# Capacitance dispersion per e-fold of frequency in accumulation

**Student:** My accumulation capacitance falls as I raise the frequency, and I'm told border traps do it. Why should traps inside the oxide give a drop proportional to the logarithm of frequency? Each trap has one time constant, so I'd expect a step.

**Lecturer:** One depth gives one step. A spread of depths gives a row of steps, and we can add them. Let me first state the premises.

1. The stack is one-dimensional. The oxide fills $0<x<t$, with the semiconductor at $x=0$ and a metal gate at $x=t$. Its permittivity is $\epsilon_{ox}$, including the vacuum factor. All capacitances are per area.
2. The semiconductor is n-type and in accumulation. Its small-signal capacitance $C_s$ is real and independent of frequency.
3. Traps have a density $N$ per volume and energy, uniform in depth, and uniform in energy around the Fermi level $E_F$ over the range where the occupancy changes.
4. Traps exchange electrons with the semiconductor alone. The electron envelope decays in the oxide as $e^{-\kappa x}$, and the exchange rate follows its square, so
$$\tau(x)=\tau_0e^{2\kappa x}.\tag{1}$$
5. The signal is small and varies as $e^{j\omega t'}$, with $t'$ the time. Potentials are phasors measured from the grounded semiconductor bulk, and $q>0$ is the elementary charge.

**Student:** Before any circuit, what does one trap do? I don't want an $RC$ branch drawn on the board without a reason.

**Lecturer:** Take elastic tunnelling first. A trap of energy $E$ has occupancy $f$, which relaxes towards the Fermi function $f_F$:
$$\frac{df}{dt'}=-\frac{f-f_F(\eta)}{\tau},\qquad \eta=\frac{E-E_F}{k_BT},\qquad f_F=\frac{1}{1+e^{\eta}}.$$
If the local potential rises by $\psi(x)$, the electron energy falls by $q\psi$, so $\delta\eta=-q\psi/(k_BT)$. Since $df_F/d\eta=-f_F(1-f_F)$, the linearised equation gives
$$\delta f=\frac{f_F(1-f_F)}{1+j\omega\tau}\,\frac{q\psi}{k_BT}.$$

**Student:** The signal could also change $\tau$. You left that out.

**Lecturer:** A change of $\tau$ multiplies $f-f_F$, which is zero in equilibrium. It enters at second order in the signal. Now sum over energy. With $dE=k_BT\,d\eta$ and
$$\int_{-\infty}^{\infty}f_F(1-f_F)\,d\eta=\bigl[-f_F\bigr]_{-\infty}^{\infty}=1,$$
the trapped charge density is
$$\rho(x)=-q^2N\,K(\omega\tau(x))\,\psi(x),\qquad K(z)=\frac{1}{1+jz}.\tag{2}$$
The temperature has cancelled.

**Student:** Suppose the capture isn't elastic. An electron may be captured at a rate $r$ and emitted at a rate $e$. Does your kernel survive?

**Lecturer:** The kernel changes, so let's carry both. Write $df/dt'=r(1-f)-ef$. Detailed balance demands $e=re^{\eta}$, and equilibrium gives $1-f=e^{\eta}f$. When we linearise, the terms in $\delta r$ multiply $(1-f)-e^{\eta}f=0$ and drop out. The rest is
$$j\omega\,\delta f=-r(1-f)\,\delta\eta-\frac{r}{f}\,\delta f,$$
because $r+e=r(1+e^\eta)=r/f$. With $\tau=1/r$, taken as independent of trap energy,
$$\delta f=-\frac{f(1-f)\,\delta\eta}{1+j\omega\tau f}.$$
In the energy sum we use $f(1-f)\,d\eta=-df$. Hence
$$K(z)=\int_0^1\frac{df}{1+jzf}=\frac{\ln(1+jz)}{jz}.$$
The charge density keeps the form (2). The real parts of the two kernels are
$$G_a(z)=\frac{1}{1+z^2}\quad\text{(elastic)},\qquad G_b(z)=\frac{\arctan z}{z}\quad\text{(capture and emission)}.$$
Both fall from 1 at small $z$ to 0 at large $z$.

**Student:** Fine, that's the charge. But the capacitance is measured at the gate, not at the trap.

**Lecturer:** Poisson's equation connects them. Inside the oxide
$$\epsilon_{ox}\psi''=-\rho=c(x)\,\psi,\qquad c(x)=q^2N\,K(\omega\tau(x)).$$
At the semiconductor, $\epsilon_{ox}\psi'(0)=C_s\psi(0)$. At the gate, the charge is $\epsilon_{ox}\psi'(t)$ and the voltage is $\psi(t)$. So define
$$\mathcal C(x)=\frac{\epsilon_{ox}\psi'(x)}{\psi(x)}.$$
Then $\mathcal C(0)=C_s$, and $\mathcal C(t)$ is the complex capacitance of the stack. Differentiation gives
$$\frac{d\mathcal C}{dx}=\frac{\epsilon_{ox}\psi''}{\psi}-\frac{\epsilon_{ox}\psi'^2}{\psi^2}=c(x)-\frac{\mathcal C^2}{\epsilon_{ox}}.\tag{3}$$
The admittance is $j\omega\mathcal C(t)$. In the parallel representation, the measured capacitance is therefore $C=\operatorname{Re}\mathcal C(t)$.

**Student:** That equation is nonlinear. Where does your simple answer come from?

**Lecturer:** From first order in $N$. Without traps, $d\mathcal C/dx=-\mathcal C^2/\epsilon_{ox}$ has the solution
$$\bar C(x)=\frac{1}{R(x)},\qquad R(x)=\frac1{C_s}+\frac{x}{\epsilon_{ox}}.$$
At the gate it gives the trap-free series capacitance, $1/C_0=1/C_s+t/\epsilon_{ox}$. Insert $\mathcal C=\bar C+\delta$ in (3):
$$\delta'=c-\frac{2\bar C\delta}{\epsilon_{ox}}-\frac{\delta^2}{\epsilon_{ox}}.$$
The source $c$ is of order $N$, so $\delta$ is too, and $\delta^2$ is of order $N^2$. Drop the last term and multiply by $R^2$. Because $(R^2)'=2R/\epsilon_{ox}=2R^2\bar C/\epsilon_{ox}$, the left side becomes a total derivative:
$$(R^2\delta)'=R^2c,\qquad \delta(0)=0.$$
Integrating to the gate, where $R(t)=1/C_0$, we find
$$\delta(t)=\int_0^t h(x)^2c(x)\,dx,\qquad h(x)=C_0\left(\frac1{C_s}+\frac{x}{\epsilon_{ox}}\right).\tag{4}$$

**Student:** I can accept one factor $h$. The trap sees a fraction of the gate voltage. Why is it squared?

**Lecturer:** The second factor says how much of the trapped charge the gate registers. Hold the gate and the semiconductor bulk at zero signal and put a sheet charge $Q$ at $x$. It sees a capacitance $1/R$ towards the semiconductor and $\epsilon_{ox}/(t-x)$ towards the gate. The gate receives the image charge
$$-Q\,\frac{\epsilon_{ox}/(t-x)}{1/R+\epsilon_{ox}/(t-x)}=-Q\,\frac{R}{R+(t-x)/\epsilon_{ox}}=-Q\,C_0R=-Q\,h(x).$$
The trapped charge in $dx$ is $-c\,hV\,dx$ for a gate voltage $V$. Its image on the gate is $+c\,h^2V\,dx$. This is the integrand in (4).

**Student:** So deeper traps weigh more, since $h$ grows with $x$. Then why doesn't the whole oxide contribute?

**Lecturer:** The kernel cuts it off. Take the real part of (4):
$$C(\omega)=C_0+q^2N\int_0^t h(x)^2\,G(\omega\tau(x))\,dx.\tag{5}$$
Traps with $\omega\tau\ll1$ follow the signal, and traps with $\omega\tau\gg1$ don't. The boundary $\omega\tau=1$ lies at
$$x_\omega=\frac1{2\kappa}\ln\frac1{\omega\tau_0}.\tag{6}$$
Raising $\omega$ by a factor $e$ moves this boundary by $1/(2\kappa)$ towards the semiconductor. A slice of that thickness stops responding. Its capacitance, seen from the gate, is about $q^2N\,h(x_\omega)^2/(2\kappa)$.

**Student:** "About" is doing a lot of work. The boundary isn't sharp, and the slice is as thick as the blur.

**Lecturer:** Then let's do the integral. Put $v=\ln(\omega\tau)$ and define
$$p(v)=-\frac{d}{dv}G(e^v).$$
At fixed depth, $\ln\omega$ and $v$ change by the same amount, so $\partial G/\partial\ln\omega=-p(v)$. At fixed frequency, (1) and (6) give $x=x_\omega+v/(2\kappa)$ and $dx=dv/(2\kappa)$. Equation (5) becomes
$$\frac{dC}{d\ln\omega}=-\frac{q^2N}{2\kappa}\int p(v)\,h\!\left(x_\omega+\frac{v}{2\kappa}\right)^2dv.\tag{7}$$
The limits are $v=\ln(\omega\tau_0)$ and $v=\ln(\omega\tau_0)+2\kappa t$. We now require
$$\omega\tau_0\ll1\ll\omega\tau_0e^{2\kappa t}.$$
Both kernels give a $p$ that falls exponentially on both sides, while $h^2$ is a quadratic polynomial. We may then extend the limits to $\pm\infty$.

The total weight is $\int p\,dv=G(0)-G(\infty)=1$. Let $m$ be the mean of $v$ under $p$, and $\sigma^2$ its variance. Since $h$ is linear in $x$, the average of its square is the square of its average plus its variance:
$$\frac{dC}{d\ln\omega}=-\frac{q^2N}{2\kappa}\left[h\!\left(x_\omega+\frac{m}{2\kappa}\right)^2+\left(\frac{C_0}{2\kappa\epsilon_{ox}}\right)^2\sigma^2\right].\tag{8}$$
The blur now sits in two numbers, $m$ and $\sigma^2$.

**Student:** And those two numbers could be anything.

**Lecturer:** We can calculate them. Consider
$$M(s)=\int_{-\infty}^{\infty}e^{sv}p(v)\,dv=s\int_0^\infty z^{s-1}G(z)\,dz,\qquad 0<s<1,$$
where the second form follows by parts with $z=e^v$. For the elastic kernel, the standard integral
$$\int_0^\infty\frac{z^{s-1}}{1+z^2}\,dz=\frac{\pi}{2\sin(\pi s/2)}$$
gives
$$M_a(s)=\frac{\pi s/2}{\sin(\pi s/2)}=1+\frac{\pi^2s^2}{24}+\dots$$
The exponential decay of $p$ makes $M$ analytic around $s=0$, so its expansion there yields the moments. The coefficient of $s$ in $\ln M$ is $m$, and that of $s^2$ is $\sigma^2/2$. Thus
$$m_a=0,\qquad \sigma_a^2=\frac{\pi^2}{12}.$$

For capture and emission, integrate by parts once more:
$$\int_0^\infty z^{s-2}\arctan z\,dz=\frac1{1-s}\int_0^\infty\frac{z^{s-1}}{1+z^2}\,dz.$$
The boundary terms vanish for $0<s<1$. So $M_b=M_a/(1-s)$. Since $-\ln(1-s)=s+s^2/2+\dots$,
$$m_b=1,\qquad \sigma_b^2=1+\frac{\pi^2}{12}.$$

**Student:** So the two mechanisms disagree about where the responding traps end.

**Lecturer:** By a depth $1/(2\kappa)$, if you use the same $\tau_0$ in both. The reason is in the denominator $1+j\omega\tau f$: a trap with $f<1$ relaxes faster than $1/\tau$, so somewhat deeper traps still follow. You can absorb the shift by replacing $\tau_0$ with $\tau_0e^{-m}$ in (6).

Now let the two lengths $\epsilon_{ox}/C_s$ and $x_\omega$ add up to much more than $1/(2\kappa)$. The variance term in (8), divided by the square of $h(x_\omega)$, is
$$\frac{\sigma^2}{\bigl[2\kappa(\epsilon_{ox}/C_s+x_\omega)\bigr]^2},$$
which is then small. Dropping it leaves the result:
$$\boxed{\frac{dC}{d\ln\omega}=-\frac{q^2N}{2\kappa}\left[C_0\left(\frac1{C_s}+\frac{x_\omega}{\epsilon_{ox}}\right)\right]^2}\tag{9}$$
Here $x_\omega=(2\kappa)^{-1}\ln[1/(\omega\tau_0)]$, up to the constant $m/(2\kappa)$ set by the kinetics.

**Student:** I asked why the drop is logarithmic. But $x_\omega$ contains $\ln\omega$, so your slope isn't constant.

**Lecturer:** Correct. The slope has a smaller magnitude at higher frequency, because the boundary moves to depths where $h$ is smaller. The plot of $C$ against $\ln\omega$ is straight over a range $\Delta\ln\omega$ that satisfies
$$|\Delta\ln\omega|\ll2\kappa\left(\frac{\epsilon_{ox}}{C_s}+x_\omega\right).$$
Over that range $x_\omega$ shifts by a small part of $\epsilon_{ox}/C_s+x_\omega$.

**Student:** Then one e-fold isn't the derivative either. I measure at two frequencies and subtract.

**Lecturer:** Take the two frequencies $\omega e^{1/2}$ and $\omega e^{-1/2}$. The difference is the integral of (8) over $u=\Delta\ln\omega$ from $-1/2$ to $1/2$. In it, $h$ is replaced by $h-au$ with $a=C_0/(2\kappa\epsilon_{ox})$. The mean of $u$ is zero and the mean of $u^2$ is $1/12$, so
$$C(\omega e^{1/2})-C(\omega e^{-1/2})=-\frac{q^2N}{2\kappa}\left[h\!\left(x_\omega+\frac{m}{2\kappa}\right)^2+a^2\left(\sigma^2+\frac1{12}\right)\right].\tag{10}$$
Subtracting across one e-fold adds $a^2/12$ to the bracket of (8).

**Student:** One more objection. You threw away $\delta^2$. How would I know when that's allowed?

**Lecturer:** Compare it with the term we kept, $2\bar C\delta$. The ratio of magnitudes is $|\delta|/(2\bar C)$. The first-order solution at depth $x$ is $\delta=R^{-2}\int_0^xR^2c\,ds$. Because $R$ increases with depth,
$$\frac{|\delta(x)|}{\bar C(x)}\le\frac1{R(x)}\int_0^xR^2|c|\,ds\le\int_0^tR\,|c|\,ds\equiv B.\tag{11}$$
The first-order treatment asks for $B/2\ll1$. For elastic tunnelling, $|c|=q^2N/\sqrt{1+\omega^2\tau^2}$.

**Student:** Then give me numbers for Y₂O₃ on Ge, and tell me which ones you made up.

**Lecturer:** We take a model stack of that kind at 300 K. The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute). I express the accumulation capacitance as $C_s=\epsilon_{Ge}/z_s$, with an assumed effective depth $z_s$ of 1.5 nm. The oxide layer is 5 nm thick, and the rest of its description is assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the oxide | 15 |
| trap density $N$ | 10¹⁹ cm⁻³ eV⁻¹ |
| decay constant $\kappa$ | 4 nm⁻¹ |
| time constant $\tau_0$ | 10⁻¹⁰ s |

We assume elastic tunnelling and choose a frequency $\omega/(2\pi)$ of 10⁵ s⁻¹.

**Student:** Capacitances first. $C_s$ is 0.0956 F/m², and the series combination gives $C_0$ as 0.0208 F/m².

**Lecturer:** Next, the boundary. Equation (6) puts $x_\omega$ at 1.21 nm, inside the oxide. There the fraction $h(x_\omega)$ is 0.407.

**Student:** The prefactor $q^2N/(2\kappa)$ is 2.00 × 10⁻⁴ F/m². Multiplying by $-h^2$, I get a slope of −3.31 × 10⁻⁵ F/m² per unit of $\ln\omega$.

**Lecturer:** That is −0.159% of $C_0$ per e-fold. The variance term that (9) leaves out would raise the magnitude by 0.19%. The bound $B$ in (11) is 0.032, so the dropped quadratic term is at most 1.6% of the linear term beside it, evaluated with the first-order solution.

The frequency $\omega/(2\pi)$ is varied in the plot of the trap contribution (5), relative to $C_0$, while all other parameters of the model stack keep the values above. The straight line passes through the curve at the chosen frequency, with the slope that (9) gives there. The curve follows it nearby and lies above it farther away on both sides, because the drop per e-fold shrinks as the frequency rises.

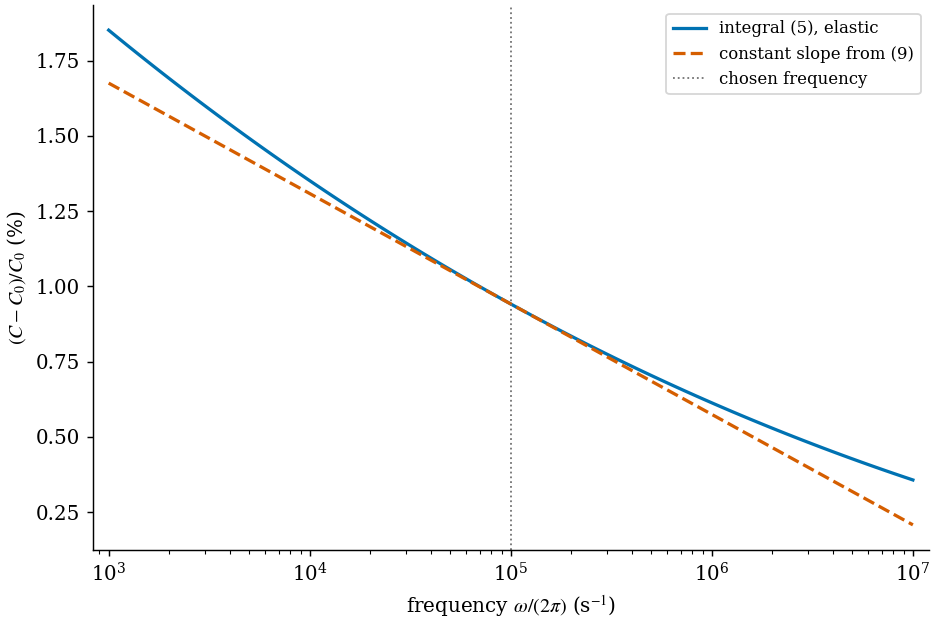

**Student:** And the result belongs to the model, since $N$, $\kappa$, $\tau_0$, $z_s$ and the oxide permittivity were assumed.

**Lecturer:** Yes. For this model stack, the capacitance in accumulation changes by −3.31 × 10⁻⁵ F/m² per e-fold of frequency around the chosen frequency, to first order in $N$ and with the variance term dropped.